## Inferring a residual standing wave from development times

### Premises and data

A DNQ resist film of thickness $h$ is exposed uniformly in the lateral directions, baked and developed from the top. Depth is $z$, and the standing wave has period $p$ and wavenumber $q=2\pi/p$. After the bake, the local effective dose is $E(1+s\cos qz)$ with $0\le s<1$. The development rate is

$$R(z)=r\left(\frac{E}{E_0}\right)^{g}(1+s\cos qz)^{g},\qquad g>0, \tag{1}$$

where $E_0=$ 100 mJ/cm² is a reference dose, so that $r$ is a rate. The film spans 10 whole periods of 110 nm, hence $h=$ 1100 nm.

Two kinds of film are compared at equal mean effective dose $E$: a flat film, with $s=0$, and a wave film, with an unknown $s$. Both share $r$ and $g$. The times to develop through $h$ below are made for this exercise and rounded to a tenth of a second.

| Mean dose (mJ/cm²) | Flat film, $t_f$ (s) | Wave film, $t_w$ (s) |
|---|---|---|
| $E_1=$ 80 | 53.2 | 90.1 |
| $E_2=$ 125 | 14.2 | 23.4 |

Each time has an independent relative standard error $\sigma=$ 1.5 %, rounding included. Before the bake the modulation was $s_0=$ 0.8, also a datum made for the exercise. Doses, thickness, period and $s_0$ are treated as exact. The task is to find $g$, $r$, $s$ and the diffusion length of the bake.

### The slowdown factor

The front needs the time $dz/R(z)$ to cross $dz$. The mean vertical rate is therefore $h$ divided by the sum of these times, which is the harmonic mean of $R$. With $\langle\cdot\rangle=\pi^{-1}\int_0^\pi(\cdot)\,d\theta$, whole periods give

$$\bar R=\frac{r(E/E_0)^g}{F_g(s)},\qquad F_g(s)=\left\langle(1+s\cos\theta)^{-g}\right\rangle. \tag{2}$$

Set $u=1/\sqrt{1-s^2}$. Then $\sqrt{u^2-1}=su$, and $1+s\cos\theta=(u+\sqrt{u^2-1}\cos\theta)/u$. Laplace's second integral for the Legendre function, valid for $u>0$, is

$$P_\nu(u)=\left\langle\left(u+\sqrt{u^2-1}\cos\theta\right)^{-\nu-1}\right\rangle .$$

With $\nu=g-1$ it yields

$$F_g(s)=u^gP_{g-1}(u),\qquad \bar R=r\left(\frac{E}{E_0}\right)^g\frac{(1-s^2)^{g/2}}{P_{g-1}(u)}. \tag{3}$$

For non-integer degree, $P_\nu(u)={}_2F_1(-\nu,\nu+1;1;(1-u)/2)$.

The factor $F_g(s)$ does not contain $E$. Thus both films have the same logarithmic slope $g$ against dose, and the wave shifts the logarithm of the time by $\Lambda=\ln F_g(s)$.

### Exponent, rate and shift

Let $L=\ln(E_2/E_1)$. Since $E_1E_2=E_0^2$, the logarithms of $E_1/E_0$ and $E_2/E_0$ are $-L/2$ and $+L/2$. The model for the four times is

$$\ln t_{f,j}=\ln\frac hr\pm\frac{gL}{2},\qquad \ln t_{w,j}=\ln\frac hr\pm\frac{gL}{2}+\Lambda, \tag{4}$$

with the plus sign for $j=1$ and the minus sign for $j=2$. Equal errors in the logarithms call for unweighted least squares, whose solution is

$$g=\frac{1}{2L}\ln\frac{t_{f1}t_{w1}}{t_{f2}t_{w2}},\qquad
\Lambda=\frac12\ln\frac{t_{w1}t_{w2}}{t_{f1}t_{f2}},\qquad
r=\frac{h}{\sqrt{t_{f1}t_{f2}}}. \tag{5}$$

To verify this, define

$$w=\ln\frac{t_{f1}}{t_{f2}}-\ln\frac{t_{w1}}{t_{w2}} .$$

The residuals in the order $f1,f2,w1,w2$ are $(w/4)(1,-1,-1,1)$. This vector is orthogonal to the changes that $\ln(h/r)$, $g$ and $\Lambda$ produce in (4), as least squares requires.

The data give $g=$ 2.99, $r=$ 40.0 nm/s and $\Lambda=$ 0.513. The fourth combination tests the common slope: $w$ should vanish within its standard error $2\sigma$. Its value is -0.027, smaller in magnitude than $2\sigma=$ 0.030.

### Modulation

It remains to solve

$$g\ln u+\ln P_{g-1}(u)=\Lambda,\qquad u=\frac1{\sqrt{1-s^2}}. \tag{6}$$

The solution is unique. From (2), $F_g(0)=1$ and $F_g'(0)=-g\langle\cos\theta\rangle=0$, while

$$F_g''(s)=g(g+1)\left\langle\cos^2\theta\,(1+s\cos\theta)^{-g-2}\right\rangle>0 .$$

Hence $F_g$ rises strictly for $s>0$. For $g\ge1/2$ it diverges as $s\to1$, because the limiting integrand behaves as $[(\pi-\theta)^2/2]^{-g}$ near $\theta=\pi$. Every $\Lambda>0$ then has one root.

The root is $s=$ 0.401. The wave film develops at 0.599 times the rate of the flat film.

Which modulation accounts for the measured shift, and how does the answer depend on the exponent? The plot shows $\ln F_g(s)$ against $s$ for the fitted $g=$ 2.99 and, for comparison, for $g=2$ and $g=4$. The fitted curve meets the measured $\Lambda=$ 0.513 at the inferred $s$, while a larger exponent moves the crossing to a smaller modulation.

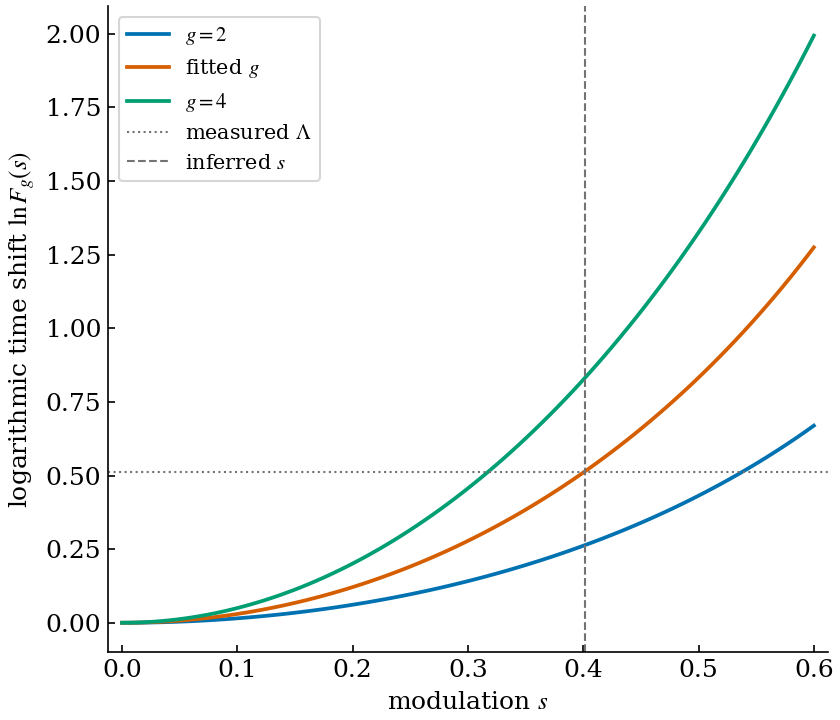

### How the errors carry through

To first order, the errors of $g$, $\Lambda$ and $\ln r$ are linear combinations of the four independent errors in $\ln t$. Summing squared coefficients in (5) gives

$$\sigma_g=\frac{\sigma}{L},\qquad \sigma_\Lambda=\sigma,\qquad \frac{\sigma_r}{r}=\frac{\sigma}{\sqrt2}. \tag{7}$$

The coefficients of $g$ and $\Lambda$ are orthogonal, so these two errors are uncorrelated. The covariance of $\ln r$ and $\Lambda$ is $\sigma^2/2$, since both contain the flat-film times.

Differentiating $\Lambda=\ln F_g(s)$ gives $\delta\Lambda=\Lambda_g\,\delta g+\Lambda_s\,\delta s$. Writing $s\cos\theta=(1+s\cos\theta)-1$ in the derivative of (2), one finds

$$\Lambda_s=\frac gs\left[\frac{F_{g+1}(s)}{F_g(s)}-1\right],\qquad
\Lambda_g=-\frac{\left\langle\ln(1+s\cos\theta)\,(1+s\cos\theta)^{-g}\right\rangle}{F_g(s)}. \tag{8}$$

Therefore

$$\delta s=\frac{\delta\Lambda-\Lambda_g\,\delta g}{\Lambda_s},\qquad
\sigma_s=\frac{\sigma}{\Lambda_s}\sqrt{1+\frac{\Lambda_g^2}{L^2}}. \tag{9}$$

Here $\Lambda_s=$ 2.75 and $\Lambda_g=$ 0.286. As $\Lambda_g$ is positive, an overestimate of $g$ lowers the inferred $s$. The shift $\Lambda$ contributes 0.0055 to $\sigma_s$ and the exponent contributes 0.0035; added in quadrature they give $\sigma_s=$ 0.0065.

For weak modulation, expansion of (2) gives $\Lambda=g(g+1)s^2/4+O(s^4)$. Then $\Lambda_s\to g(g+1)s/2$ and $\Lambda_g\to0$, so (9) becomes

$$\sigma_s\simeq\frac{2\sigma}{g(g+1)s}\qquad(s\to0). \tag{10}$$

At fixed timing precision, a bake that reduces $s$ towards zero thus makes $s$ harder to determine.

A common scale error in the doses acts differently. If every true dose is $k$ times its stated value, $g$ and $s$ stay unchanged, and the true $r$ is $k^{-g}$ times the value from (5).

### Diffusion length of the bake

Assume that the effective dose obeys the diffusion equation with constant diffusivity $D$ during a bake of duration $t_b$, with no flux through either film face. The function $\cos qz$ has zero slope at $z=0$ and $z=h$, so it keeps its shape while its amplitude decays as $e^{-Dq^2t_b}$. The mean dose is conserved. With $\ell=\sqrt{2Dt_b}$,

$$s=s_0e^{-q^2\ell^2/2},\qquad \ell=\frac1q\sqrt{2\ln\frac{s_0}{s}},\qquad \sigma_\ell=\frac{\sigma_s}{q^2\ell s}. \tag{11}$$

The last relation follows from $\delta s/s=-q^2\ell\,\delta\ell$.

### Inferred parameters

| Parameter | Value | Standard error |
|---|---|---|
| $g$ | 2.99 | 0.03 |
| $r$ (nm/s) | 40.0 | 0.4 |
| $s$ | 0.401 | 0.006 |
| $\ell$ (nm) | 20.6 | 0.2 |

These values belong to the model film defined by the premises and the made-up data.